# Which defect costs more image sensors?

**The data.** Image-sensor dies are tested first for metal defects. Dies that fail leave the flow, and the rest are tested for dark pixels. The following values are made for this exercise and rounded as data are. Of $N=$ 2400 dies, a fraction $m=$ 0.214 lands in the metal bin and a fraction $d=$ 0.197 in the dark-pixel bin. Rounding can shift each fraction by up to 0.0005. Which mechanism, if removed, would recover more yield?

**Premises.** A die escapes metal defects with probability $Y_M$ and dark pixels with probability $Y_D$. The two events are independent of each other and of all other dies. The tests sort without error, there are no other losses, and removing one mechanism leaves the other unchanged.

**Beside "$Y=Y_MY_D$": a bin fraction need not be one minus a limited yield.** The limited yield $Y_i$ is the yield with mechanism $i$ acting alone. The metal test sees every die, but the dark-pixel test sees only the survivors:

$$m=1-Y_M,\qquad d=Y_M(1-Y_D).$$

Solving for the two parameters gives

$$Y_M=1-m,\qquad Y_D=1-\frac{d}{1-m},\qquad Y=1-m-d.$$

The data give $Y_M=$ 0.7860, $Y_D=$ 0.7494 and $Y=$ 0.5890.

**Beside "removing $i$ gains $Y(1/Y_i-1)$": the larger bin can hold the smaller gain.** Removing mechanism $i$ replaces $Y_i$ by 1, so the yield rises from $Y$ to $Y/Y_i$. Hence

$$G_M=Y_D(1-Y_M),\qquad G_D=Y_M(1-Y_D)=d.$$

The dark-pixel bin is recovered in full. The metal bin is not, because it also holds dies with both faults:

$$m=G_M+(1-Y_M)(1-Y_D).$$

Here $G_M=$ 0.1604 and $G_D=$ 0.1970. The metal bin is larger, yet removing dark pixels recovers more.

How large must the metal bin be before removing metal defects recovers more? The plot varies $m$ with the dark-pixel bin held at $d=$ 0.197: the metal bin overtakes the dark-pixel bin at $m=d$, but $G_M$ overtakes $G_D$ only at $m=$ 0.270. Between these crossings, where the data lie, the larger bin holds the smaller gain.

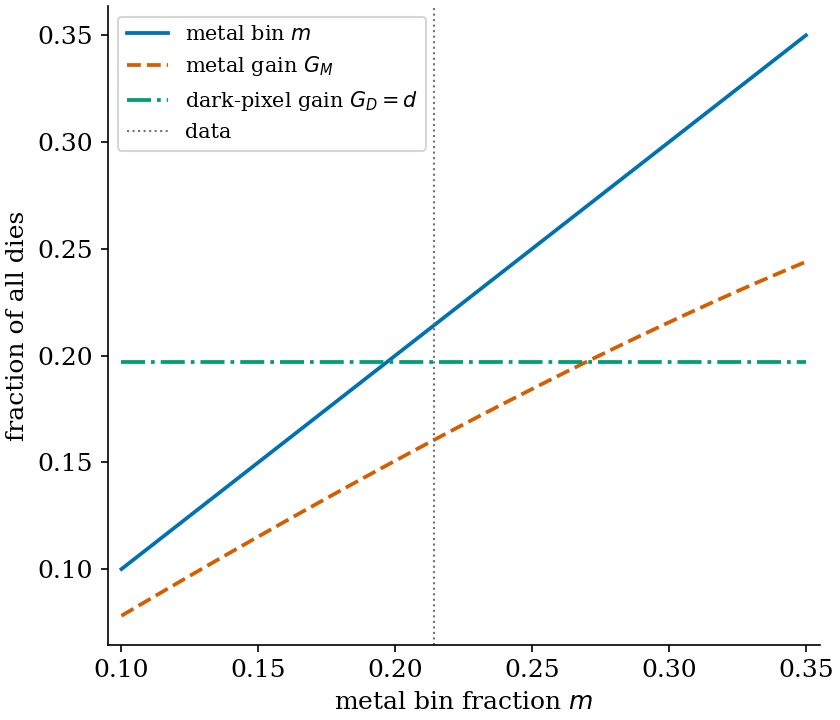

**Beside "gains do not add": the missing part is the doubly faulty dies.** Removing both mechanisms gains $1-Y$, and

$$1-Y=G_M+G_D+(1-Y_M)(1-Y_D).$$

The last term, here 0.0536, is recovered by neither removal alone. Logarithms do add: with $\lambda_i=-\ln Y_i$, removing $i$ raises $\ln Y$ by $\lambda_i$, whether or not the other mechanism is still present, and $\lambda_M+\lambda_D=-\ln Y$.

**Beside the error bars: the two inferred yields have uncorrelated errors.** Each die falls into one of three bins, so the counts are multinomial:

$$\mathrm{Var}\,m=\frac{m(1-m)}N,\quad \mathrm{Var}\,d=\frac{d(1-d)}N,\quad \mathrm{Cov}(m,d)=-\frac{md}N.$$

To first order in the sampling errors,

$$\delta Y_M=-\delta m,\qquad \delta Y_D=-\frac{\delta d}{1-m}-\frac{d\,\delta m}{(1-m)^2}.$$

In the covariance of these two errors, the terms $-md/[N(1-m)]$ and $+md/[N(1-m)]$ cancel. The variances become

$$\mathrm{Var}\,Y_M=\frac{Y_M(1-Y_M)}N,\qquad \mathrm{Var}\,Y_D=\frac{Y_D(1-Y_D)}{NY_M}.$$

The denominator $NY_M$ is the expected number of dies that reach the second test. For the gains and log losses, the same first-order rule gives

$$\mathrm{Var}\,G_M=Y_D^2\,\mathrm{Var}\,Y_M+(1-Y_M)^2\,\mathrm{Var}\,Y_D,$$

$$\mathrm{Var}\,G_D=\frac{d(1-d)}N,\qquad \mathrm{Var}\,\lambda_i=\frac{\mathrm{Var}\,Y_i}{Y_i^2}.$$

With the inferred yields inserted, the estimates and their standard errors are:

| Quantity | Metal defects | Dark pixels |
|---|---|---|
| $Y_i$ | 0.7860 ± 0.0084 | 0.7494 ± 0.0100 |
| $G_i$ | 0.1604 ± 0.0066 | 0.1970 ± 0.0081 |
| $\lambda_i$ | 0.2408 ± 0.0107 | 0.2885 ± 0.0133 |

**Beside the ranking: do not combine the gain errors in quadrature.** Both gains come from the same counts, and their covariance is negative:

$$\mathrm{Cov}(G_M,G_D)=-Y_D(1-Y_D)\,\mathrm{Var}\,Y_M-Y_M(1-Y_M)\,\mathrm{Var}\,Y_D.$$

Quadrature would therefore understate the error of their difference. A shorter route uses $G_D=Y_M-Y$ and $G_M=Y_D-Y$:

$$\Delta=G_D-G_M=Y_M-Y_D,\qquad \mathrm{Var}\,\Delta=\mathrm{Var}\,Y_M+\mathrm{Var}\,Y_D.$$

The result is $\Delta=$ 0.0366 ± 0.0130, more than two standard errors above zero.

**Beside the rounded digits: rounding does not reverse the order.** In terms of the data, $\Delta=d/(1-m)-m$. It rises with $d$, and it falls with $m$ as long as $d<(1-m)^2$, which holds throughout the rounding intervals. The extremes therefore lie at opposite corners, and $\Delta$ stays between 0.0357 and 0.0376. This shift is less than a tenth of the sampling standard error.

**Beside "independent": these data cannot test the word.** Three bin fractions that sum to one supply two free numbers, and the model has two parameters. Any $m<1$ and $d\le 1-m$ can be fitted exactly. If independence is dropped and the other premises are kept, $G_D=d$ survives, since those dies have dark pixels as their sole fault. But $G_M$ is then known only to lie between 0 and $m$, because the metal bin does not reveal how many of its dies also have dark pixels. The ranking by recoverable yield thus rests on independence. Running the dark-pixel test on the metal rejects as well would supply the missing count.